\section*{The simple valence force field of a bent XY$_2$ molecule and its consistency test}

\paragraph{Premises and conventions.}
An isolated molecule consists of a point mass $m_X$ at the apex and two point masses $m_Y$. At equilibrium both bonds have the length $r$ and enclose the angle $\theta=2a$, with $0<a<\pi/2$. The molecule does not rotate, and its equations of motion are linearised in the displacements. The simple valence force field is the potential energy
\begin{equation}\label{eq:V}
V=\tfrac12 k\,(\Delta r_1^2+\Delta r_2^2)+\tfrac12 k_d\,\delta^2 ,
\end{equation}
where $\Delta r_1$ and $\Delta r_2$ are the changes of the bond lengths and $\delta$ is the change of the full apex angle. Angles in formulas are in radians, so $k>0$ is a force per length and $k_d>0$ is an energy.

A mode of angular frequency $\omega$ and harmonic wavenumber $\tilde\nu$ has the eigenvalue $\lambda=\omega^2=(2\pi c_0\tilde\nu)^2$, where $c_0$ is the speed of light. Modes 1 and 2 are symmetric under the reflection that exchanges the Y atoms, with $\lambda_1\ge\lambda_2$, and mode 3 is antisymmetric. The abbreviations are
\begin{equation}\label{eq:abbr}
\begin{gathered}
s=\sin a,\qquad c=\cos a,\qquad p=\frac{2m_Y}{m_X},\qquad k_b=\frac{2k_d}{r^2},\\
A=1+ps^2,\qquad C=1+pc^2=2+p-A .
\end{gathered}
\end{equation}

\subsection*{Problem 1. Coordinates}

Place the molecule in the $xz$ plane, with X (atom 0) at the origin and the Y atoms (1 and 2) at $(x,z)=(rs,rc)$ and $(-rs,rc)$. Let $(x_i,z_i)$ be the displacement of atom $i$.

(a) Express $\Delta r_1$, $\Delta r_2$ and $\delta$ to first order in the displacements.

(b) Write $V$ in the coordinates
\begin{equation}\label{eq:S}
S_1=\frac{\Delta r_1+\Delta r_2}{\sqrt2},\qquad
S_2=\frac{r\delta}{\sqrt2},\qquad
S_3=\frac{\Delta r_1-\Delta r_2}{\sqrt2},
\end{equation}
and show that rigid motions leave these coordinates at zero.

\paragraph{Solution.}
(a) The unit vectors along the bonds are $(s,c)$ and $(-s,c)$. To first order a bond lengthens by the displacement of its Y atom relative to X, projected on the bond:
\begin{equation}\label{eq:dr}
\begin{aligned}
\Delta r_1&=s(x_1-x_0)+c(z_1-z_0),\\
\Delta r_2&=-s(x_2-x_0)+c(z_2-z_0).
\end{aligned}
\end{equation}
The unit vectors perpendicular to the bonds, directed so as to open the angle, are $(c,-s)$ and $(-c,-s)$. Each bond turns by the projection of the relative displacement on its perpendicular, divided by $r$. The sum of the two turns gives
\begin{equation}\label{eq:delta}
r\delta=c(x_1-x_2)-s(z_1+z_2-2z_0).
\end{equation}
Displacements out of the plane enter the squared bond lengths and the scalar product of the bond vectors as products of two small quantities. They therefore drop out of \eqref{eq:dr} and \eqref{eq:delta}. These three degrees of freedom make up one translation and two rotations.

(b) Collect the displacements in the column $u=(x_0,z_0,x_1,z_1,x_2,z_2)^T$. Then $S=Bu$, with
\begin{equation}\label{eq:B}
B=\frac1{\sqrt2}
\begin{pmatrix}
0&-2c&s&c&-s&c\\
0&2s&c&-s&-c&-s\\
-2s&0&s&c&s&-c
\end{pmatrix}.
\end{equation}
Since $\Delta r_1^2+\Delta r_2^2=S_1^2+S_3^2$ and $\delta^2=2S_2^2/r^2$, the potential energy is
\begin{equation}\label{eq:F}
V=\tfrac12 S^TFS,\qquad F=\operatorname{diag}(k,k_b,k).
\end{equation}
The translations in the plane are proportional to $(1,0,1,0,1,0)^T$ and $(0,1,0,1,0,1)^T$, and a small rotation about X is proportional to $(0,0,c,-s,c,s)^T$. Each row of $B$ gives zero on each of these columns. Of the six motions in the plane, three are thus rigid and three remain for vibration. The reflection exchanges $\Delta r_1$ with $\Delta r_2$ and keeps $\delta$, so $S_1$ and $S_2$ are symmetric and $S_3$ is antisymmetric.

\subsection*{Problem 2. Equations of motion}

Derive a closed equation of motion for $S$, and evaluate the matrix through which the masses enter it.

\paragraph{Solution.}
With the mass matrix $M=\operatorname{diag}(m_X,m_X,m_Y,m_Y,m_Y,m_Y)$, Newton's law reads $M\ddot u=-B^TFBu$. Multiplication from the left by $BM^{-1}$ gives
\begin{equation}\label{eq:motion}
\ddot S=-GFS,\qquad G=BM^{-1}B^T .
\end{equation}
An element of $G$ is the scalar product of two rows of $B$, each term being divided by the mass of its atom. For the symmetric coordinates,
\begin{equation}
\begin{aligned}
G_{11}&=\frac{2c^2}{m_X}+\frac{s^2+c^2}{m_Y}=\frac{C}{m_Y},\\
G_{22}&=\frac{2s^2}{m_X}+\frac{c^2+s^2}{m_Y}=\frac{A}{m_Y},\\
G_{12}&=-\frac{2sc}{m_X}=-\frac{psc}{m_Y}.
\end{aligned}
\end{equation}
The third row gives $G_{33}=2s^2/m_X+1/m_Y=A/m_Y$. In $G_{13}$ and $G_{23}$ the X atom contributes nothing and the contributions of the two Y atoms cancel. Hence
\begin{equation}\label{eq:G}
G=\frac1{m_Y}
\begin{pmatrix}
C&-psc&0\\
-psc&A&0\\
0&0&A
\end{pmatrix}.
\end{equation}
Although $F$ is diagonal, the symmetric stretch and the bend are coupled, because both move the X atom along $z$. The determinant of the symmetric block is independent of the angle, since
\begin{equation}\label{eq:det}
AC-p^2s^2c^2=1+p(s^2+c^2)=1+p .
\end{equation}
With $A>0$, $C>0$ and this positive determinant, $G$ is positive definite.

\subsection*{Problem 3. The three frequencies}

(a) Find $\lambda_3$, $\lambda_1+\lambda_2$ and $\lambda_1\lambda_2$.

(b) Show that $\lambda_1$ and $\lambda_2$ are real, positive and distinct.

(c) Find the limits for an infinitely heavy apex atom and for a straightened molecule.

\paragraph{Solution.}
(a) A motion $S\propto\cos\omega t$ solves \eqref{eq:motion} if its amplitude obeys $GFS=\lambda S$. For $\lambda\ne0$ the displacement $u=M^{-1}B^TFS/\lambda$ then satisfies $Bu=S$ and Newton's law, so each such solution is a vibration of the atoms. By \eqref{eq:F} and \eqref{eq:G} the secular equation $\det(\lambda-GF)=0$ factorises:
\begin{equation}\label{eq:secular}
\left(\lambda-\frac{kA}{m_Y}\right)
\left[\lambda^2-\frac{kC+k_bA}{m_Y}\,\lambda+\frac{(1+p)kk_b}{m_Y^2}\right]=0 .
\end{equation}
Equation \eqref{eq:det} has been used in the last term. The first factor belongs to $S_3$. The coefficients of the quadratic give the sum and the product of the other two roots. With the abbreviations written out,
\begin{equation}\label{eq:l3}
\lambda_3=\frac{k}{m_Y}\,(1+p\sin^2a),
\end{equation}
\begin{equation}\label{eq:sum}
\lambda_1+\lambda_2=\frac{k}{m_Y}\,(1+p\cos^2a)+\frac{2k_d}{m_Yr^2}\,(1+p\sin^2a),
\end{equation}
\begin{equation}\label{eq:prod}
\lambda_1\lambda_2=\frac{2(1+p)\,k\,k_d}{m_Y^2\,r^2}.
\end{equation}
The bond length occurs in the combination $k_d/r^2$ and nowhere else. The frequencies therefore cannot determine $k_d$ and $r$ separately.

(b) The roots of the quadratic are
\begin{equation}\label{eq:roots}
\lambda_{1,2}=\frac{kC+k_bA\pm\sqrt{(kC-k_bA)^2+4kk_b\,p^2s^2c^2}}{2m_Y}.
\end{equation}
For $p>0$ and $0<a<\pi/2$ the radicand is positive, so the roots are real and distinct. Their sum and their product are positive, so both roots are positive.

(c) For $p\to0$, both $A$ and $C$ tend to 1 and the coupling vanishes. The two stretches then share the eigenvalue $k/m_Y$, that of a mass on a spring fixed to a wall, and the bend has $k_b/m_Y$. For $a\to\pi/2$ the coupling vanishes again, with $C\to1$ and $A\to1+p$. The symmetric stretch has the eigenvalue $k/m_Y$, the bend has $(1+p)k_b/m_Y$, and the antisymmetric stretch has $(1+p)k/m_Y$.

\subsection*{Problem 4. The consistency test}

The masses, the angle and three assigned wavenumbers are given. Put $\xi_1=\lambda_1/\lambda_3$ and $\xi_2=\lambda_2/\lambda_3$.

(a) Find a necessary and sufficient condition for a field of the form \eqref{eq:V} to reproduce the three wavenumbers.

(b) Turn the condition into a prediction of $\tilde\nu_1$.

(c) Each wavenumber has the tolerance $\Delta\tilde\nu$ and the angle has the tolerance $\Delta\theta$. Bound their effect on the test to first order.

\paragraph{Solution.}
(a) Equations \eqref{eq:l3} and \eqref{eq:prod} fix both constants:
\begin{equation}\label{eq:constants}
k=\frac{m_Y\lambda_3}{A},\qquad
k_b=\frac{2k_d}{r^2}=\frac{m_YA\,\lambda_1\lambda_2}{(1+p)\lambda_3}.
\end{equation}
Their ratio $k_b/k$ equals
\begin{equation}\label{eq:tau}
\tau=\frac{A^2\xi_1\xi_2}{1+p}.
\end{equation}
Equation \eqref{eq:sum} is still unused. Divided by $\lambda_3=kA/m_Y$, it becomes $\xi_1+\xi_2=C/A+\tau$. With $C/A=(2+p)/A-1$ this is the condition
\begin{equation}\label{eq:test}
f(A)\equiv\frac{2+p}{A}+\frac{\xi_1\xi_2}{1+p}\,A^2-1-\xi_1-\xi_2=0 .
\end{equation}
It contains no force constant, and the derivation shows that it is necessary. Conversely, suppose that it holds. The constants \eqref{eq:constants} are positive and reproduce $\lambda_3$, the product $\lambda_1\lambda_2$ and the sum $\lambda_1+\lambda_2$. Sum and product determine the pair $\lambda_1$, $\lambda_2$, so the condition is also sufficient. Two constants for three frequencies thus leave one check, and the residual $f$ is the calculated sum minus the given sum, in units of $\lambda_3$.

(b) The condition is linear in $\xi_1$. Provided that $A^2\xi_2\ne1+p$, it requires
\begin{equation}\label{eq:predict}
\left(\frac{\tilde\nu_1^{\mathrm{pred}}}{\tilde\nu_3}\right)^2
=\frac{C/A-\xi_2}{1-A^2\xi_2/(1+p)} .
\end{equation}

(c) The required derivatives are
\begin{equation}\label{eq:derivs}
\xi_i\frac{\partial f}{\partial\xi_i}=\tau-\xi_i,\qquad
f'(A)=\frac1A\left(2\tau-\frac{2+p}{A}\right),\qquad
\frac{dA}{d\theta}=\frac p2\sin\theta .
\end{equation}
In addition, $d\xi_i/\xi_i=2(d\tilde\nu_i/\tilde\nu_i-d\tilde\nu_3/\tilde\nu_3)$. By the triangle inequality, the first-order change of $f$ within the tolerances is at most
\begin{equation}\label{eq:U}
U=2\,\Delta\tilde\nu\sum_{i=1}^2|\tau-\xi_i|
\left(\frac1{\tilde\nu_i}+\frac1{\tilde\nu_3}\right)
+|f'(A)|\,\frac p2\sin\theta\;\Delta\theta .
\end{equation}
We say that a set of data fails the test if $|f|>U$, and that it passes otherwise.

\subsection*{Problem 5. The angle from the frequencies}

Now the angle is unknown and the field \eqref{eq:V} is taken as a premise. Find an equation for the angle, and show that it has a single admissible solution if
\begin{equation}\label{eq:window}
\xi_2<\frac1{1+p}<\xi_1<1+p .
\end{equation}

\paragraph{Solution.}
Multiplication of \eqref{eq:test} by $A$ gives a cubic equation,
\begin{equation}\label{eq:cubic}
\frac{\xi_1\xi_2}{1+p}\,A^3-(1+\xi_1+\xi_2)\,A+2+p=0 .
\end{equation}
Since $0<\sin^2a<1$, a root $A_*$ is admissible if $1<A_*<1+p$. It then gives the estimate
\begin{equation}\label{eq:angle}
\theta_*=2\arcsin\sqrt{\frac{A_*-1}{p}} .
\end{equation}
At the two ends of the admissible interval the residual factorises:
\begin{equation}\label{eq:ends}
\begin{aligned}
f(1)&=\frac{(1+p-\xi_1)(1+p-\xi_2)}{1+p},\\
f(1+p)&=\frac{[1-(1+p)\xi_1]\,[1-(1+p)\xi_2]}{1+p}.
\end{aligned}
\end{equation}
Under \eqref{eq:window} the first value is positive and the second is negative, so a root lies between the ends. Furthermore,
\begin{equation}
f''(A)=\frac{2(2+p)}{A^3}+\frac{2\xi_1\xi_2}{1+p}>0 ,
\end{equation}
so $f$ is strictly convex for $A>0$. If it had two zeros in the interval, it would be positive beyond the second one, in contradiction to $f(1+p)<0$. The admissible root is therefore unique.

With $A=A_*$ in \eqref{eq:constants}, the three frequencies are reproduced by construction. Any three frequencies that obey \eqref{eq:window} can be fitted in this way. The one spare relation thus serves either as a check on the model or as an estimate of the angle, and it cannot serve as both.

\subsection*{Problem 6. An interaction between the bonds}

Add the term $k'\Delta r_1\Delta r_2$ to \eqref{eq:V}, with $\varepsilon=k'/k$ and $|\varepsilon|<1$.

(a) Find the residual $f$ that the frequencies of this field give at the true angle.

(b) Find the error of the estimate $\theta_*$ to first order in $\varepsilon$.

(c) Determine the three constants when the angle is known.

\paragraph{Solution.}
(a) By \eqref{eq:S}, $\Delta r_1\Delta r_2=(S_1^2-S_3^2)/2$. The matrix $F$ therefore stays diagonal, with the elements $k_s=k+k'$, $k_b$ and $k_a=k-k'$. The matrix $G$ is unchanged, and the steps of Problem 3 give
\begin{equation}\label{eq:three}
\lambda_3=\frac{k_aA}{m_Y},\qquad
\lambda_1+\lambda_2=\frac{k_sC+k_bA}{m_Y},\qquad
\lambda_1\lambda_2=\frac{(1+p)k_sk_b}{m_Y^2}.
\end{equation}
Put $\eta=k_s/k_a=(1+\varepsilon)/(1-\varepsilon)$. The quantity $\tau$ defined by \eqref{eq:tau} now equals $\eta k_b/k_a$, and the sum rule becomes
\begin{equation}\label{eq:eta}
\xi_1+\xi_2=\eta\,\frac CA+\frac\tau\eta .
\end{equation}
Insertion into $f=C/A+\tau-\xi_1-\xi_2$ yields
\begin{equation}\label{eq:residual}
f(A)=(\eta-1)\left(\frac{k_b}{k_a}-\frac CA\right).
\end{equation}
If $k_bA<k_aC$, a positive $k'$ thus makes the residual negative.

(b) To first order, $\eta-1=2\varepsilon$ and $f(A)=-2\varepsilon\,(C-Ak_b/k)/A$. At $\varepsilon=0$ we have $\tau=k_b/k$, and \eqref{eq:derivs} gives $f'(A)=-(2+p-2Ak_b/k)/A^2$, which we take to be nonzero. The root that starts at $A$ moves by $A_*-A=-f(A)/f'(A)$. Division by $dA/d\theta$ gives
\begin{equation}\label{eq:bias}
\theta_*-\theta=L\varepsilon+O(\varepsilon^2),\qquad
L=-\frac{4A\,(C-Ak_b/k)}{p\sin\theta\,(2+p-2Ak_b/k)} .
\end{equation}
For a right angle, $A=C=1+p/2$. If also $k_b/k\to0$, the coefficient reduces to
\begin{equation}\label{eq:biaslimit}
L=-\frac{2+p}{p}=-\left(1+\frac{m_X}{m_Y}\right).
\end{equation}
In this limit a given $\varepsilon$ displaces the estimate the more, the heavier the apex atom is relative to the Y atoms.

(c) Equation \eqref{eq:eta} is a quadratic in $\eta$. It has real roots if $(\xi_1+\xi_2)^2\ge4\tau C/A$. Their product is $\tau A/C$, so passing from one root to the other exchanges the two terms on the right of \eqref{eq:eta}. These terms are in the ratio $k_sC:k_bA$. We adopt the premise $k_sC>k_bA$, which makes the stretch the larger contribution to the sum rule and selects the larger root:
\begin{equation}\label{eq:etaroot}
\eta=\frac{A}{2C}\left[\xi_1+\xi_2+\sqrt{(\xi_1+\xi_2)^2-\frac{4\tau C}{A}}\,\right].
\end{equation}
The constants follow from
\begin{equation}\label{eq:threeconst}
k_a=\frac{m_Y\lambda_3}{A},\qquad
k=\frac{\eta+1}{2}\,k_a,\qquad
k'=\frac{\eta-1}{2}\,k_a,\qquad
k_b=\frac{\tau}{\eta}\,k_a .
\end{equation}
Three constants use up the three frequencies, and no equation is left for a check.

\subsection*{Problem 7. From constants to spectrum and back: a model of SiCl$_2$}

A model process-gas molecule has the masses of $^{28}$Si$^{35}$Cl$_2$, namely $m_X=27.977$ amu and $m_Y=34.969$ amu. Its assumed parameters are $\theta=100^\circ$, $k=250$ N/m and $k_d/r^2=25$ N/m. The results are those of this model.

(a) Calculate the wavenumbers, and recover the angle from them.

(b) Repeat the calculation with an assumed interaction $\varepsilon=0.05$.

\paragraph{Solution.}
(a) The abbreviations \eqref{eq:abbr} take the values $p=2.500$, $A=2.467$, $C=2.033$ and $k_b=50$ N/m. Equations \eqref{eq:roots} and \eqref{eq:l3} give
\begin{equation}
\tilde\nu_1=517.8\ \mathrm{cm^{-1}},\quad
\tilde\nu_2=196.1\ \mathrm{cm^{-1}},\quad
\tilde\nu_3=547.1\ \mathrm{cm^{-1}}.
\end{equation}
The ratios are $\xi_1=0.8956$ and $\xi_2=0.1284$. Since $1/(1+p)=0.2857$, they obey \eqref{eq:window}. The admissible root of \eqref{eq:cubic} is $A_*=2.467$, and \eqref{eq:angle} returns $\theta_*=100.0^\circ$, the angle that was put in.

(b) Now $k_s=262.5$ N/m and $k_a=237.5$ N/m. By \eqref{eq:three},
\begin{equation}
\tilde\nu_1=529.4\ \mathrm{cm^{-1}},\quad
\tilde\nu_2=196.5\ \mathrm{cm^{-1}},\quad
\tilde\nu_3=533.3\ \mathrm{cm^{-1}}.
\end{equation}
At the true angle the residual is $f=-0.0646$, negative as \eqref{eq:residual} requires. Condition \eqref{eq:window} still holds, and the cubic gives $\theta_*=94.9^\circ$. The error of the estimate is $-5.07^\circ$. The first-order formula \eqref{eq:bias}, with $L=-1.76$, gives $-5.03^\circ$.

\subsection*{Problem 8. From spectrum to constants: a model of SnCl$_2$ vapour}

The vapour is modelled as isolated bent molecules with the masses of $^{120}$Sn$^{35}$Cl$_2$, namely $m_X=119.902$ amu and $m_Y=34.969$ amu. The made-up readings of the exercise are
\begin{equation}
\tilde\nu_1=350\ \mathrm{cm^{-1}},\quad
\tilde\nu_2=120\ \mathrm{cm^{-1}},\quad
\tilde\nu_3=335\ \mathrm{cm^{-1}},
\end{equation}
each with the tolerance $\Delta\tilde\nu=1\ \mathrm{cm^{-1}}$. The assumed geometry is $r=0.24$ nm and $\theta=100^\circ$, with an assumed tolerance $\Delta\theta=2^\circ$. All results belong to this model and to these readings.

(a) Find $k$ and $k_d$, and carry out the consistency test.

(b) Set the assumed angle aside and estimate the angle from the readings.

(c) Keep the assumed angle and find the interaction constant that accounts for the readings.

(d) Repeat the test with the labels 1 and 3 interchanged.

(e) Show how replacing the apex atom by $^{116}$Sn, of mass 115.902 amu, distinguishes the fields found in (b) and (c). Take geometry and force constants to be unchanged by the substitution.

\paragraph{Solution.}
(a) Here $p=0.5833$, $A=1.342$ and $C=1.241$. The readings give $\xi_1=1.092$, $\xi_2=0.1283$ and $\tau=0.1594$. From \eqref{eq:constants},
\begin{equation}
k=172\ \mathrm{N/m},\qquad
\frac{k_d}{r^2}=13.7\ \mathrm{N/m},\qquad
k_d=4.94\ \mathrm{eV}.
\end{equation}
These constants reproduce $\lambda_3$ and $\lambda_1\lambda_2$. For the sum they give $C/A+\tau=1.084$, whereas the readings give $\xi_1+\xi_2=1.220$. The residual \eqref{eq:test} and the bound \eqref{eq:U} are
\begin{equation}
f=-0.136,\qquad U=0.024.
\end{equation}
The magnitude of the residual is 5.8 times the bound, so the data fail the test. In the form \eqref{eq:predict}, the simple valence field predicts $\tilde\nu_1^{\mathrm{pred}}=323.5\ \mathrm{cm^{-1}}$. This lies $26.5\ \mathrm{cm^{-1}}$ below the reading. It also lies below $\tilde\nu_3$, so the predicted order of modes 1 and 3 is the reverse of the given one.

(b) With $1/(1+p)=0.6316$, condition \eqref{eq:window} is met. The single admissible root of \eqref{eq:cubic} is $A_*=1.240$. Equations \eqref{eq:angle} and \eqref{eq:constants} give
\begin{equation}
\theta_*=79.7^\circ,\qquad
k=187\ \mathrm{N/m},\qquad
\frac{k_d}{r^2}=12.7\ \mathrm{N/m}.
\end{equation}
This field reproduces all three readings, at an angle $20.3^\circ$ smaller than the assumed one.

(c) At the assumed angle, \eqref{eq:etaroot} gives $\eta=1.172$. By \eqref{eq:threeconst},
\begin{equation}
k=187\ \mathrm{N/m},\qquad
k'=14.8\ \mathrm{N/m},\qquad
\frac{k_d}{r^2}=11.7\ \mathrm{N/m}.
\end{equation}
This field also reproduces all three readings, with $\varepsilon=0.0794$. Its coefficient \eqref{eq:bias} is $L=-4.46$, which is 2.5 times that of the model in Problem 7. The first-order error of the angle is $-20.3^\circ$, to be compared with the difference $-20.3^\circ$ found in (b). An interaction constant smaller than a tenth of $k$ thus accounts for the whole discrepancy.

(d) With the two readings interchanged, $\xi_1=0.9161$ and $\xi_2=0.1176$. At the assumed angle,
\begin{equation}
f=0.013,\qquad U=0.022,
\end{equation}
so the data now pass. The cubic gives $\theta_*=102.2^\circ$. A molecule that has the field of (c) would therefore pass the test if its modes 1 and 3 were wrongly labelled. Passing the test proves neither the assignment nor the absence of an interaction.

The test of (a) and (d) can be repeated at any angle: the figure shows the residual \eqref{eq:test} against $\theta$ for both assignments, with the masses, readings and tolerances held fixed, together with the bounds $\pm U$ of the given assignment. The residual of the given assignment vanishes at $\theta_*=79.7^\circ$ and lies far below $-U$ at the assumed $100^\circ$. Interchanging the labels 1 and 3 raises the curve and moves its zero to $102.2^\circ$, close enough to the assumed angle for the data to pass.

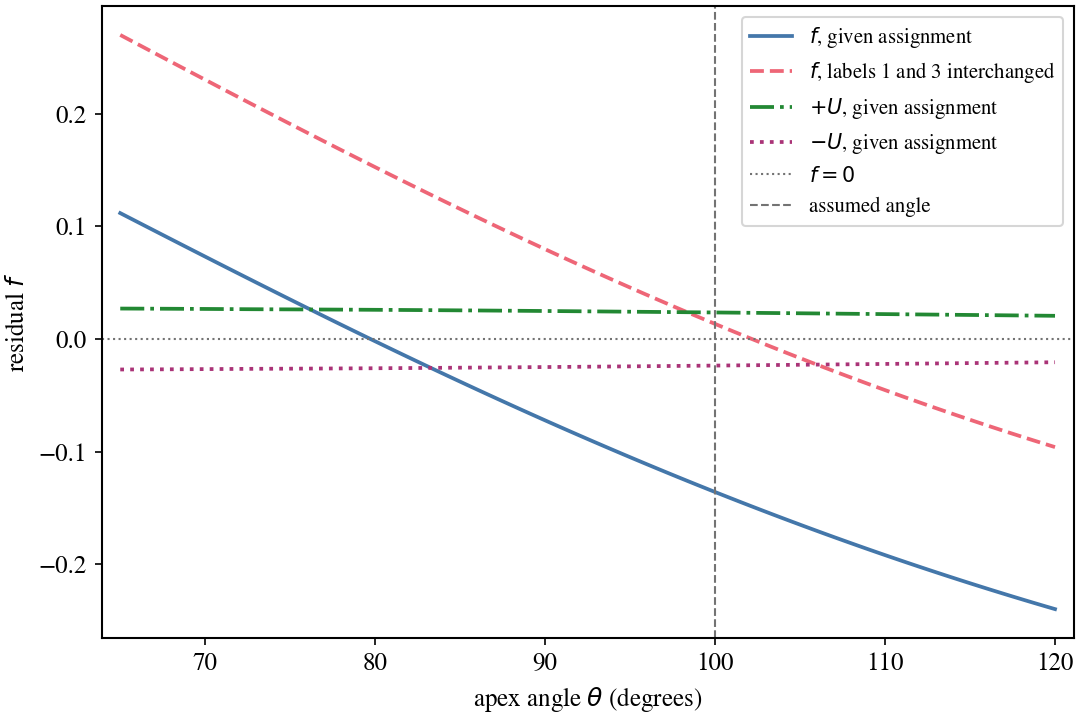

(e) The substitution changes $p$ to $\hat p=0.6034$ and leaves $m_Y$ the same. In the ratio of the two values of $\lambda_3$ from \eqref{eq:three}, the constant $k_a$ cancels:
\begin{equation}\label{eq:isotope}
\frac{\tilde\nu_3(^{116}\mathrm{Sn})}{\tilde\nu_3(^{120}\mathrm{Sn})}
=\sqrt{\frac{1+\hat p\sin^2a}{1+p\sin^2a}} .
\end{equation}
Because $\hat p>p$, this ratio rises monotonically with $\sin^2a$, and it fixes the angle whatever the value of $k'$. The field of (b) predicts that $\tilde\nu_3$ rises by $1.12\ \mathrm{cm^{-1}}$, and the field of (c) predicts $1.47\ \mathrm{cm^{-1}}$. A reading of the isotope shift with an error below half the difference, that is below $0.18\ \mathrm{cm^{-1}}$, decides between the two fields. With the angle fixed by this fourth datum, \eqref{eq:test} is again available as a check on the simple valence force field.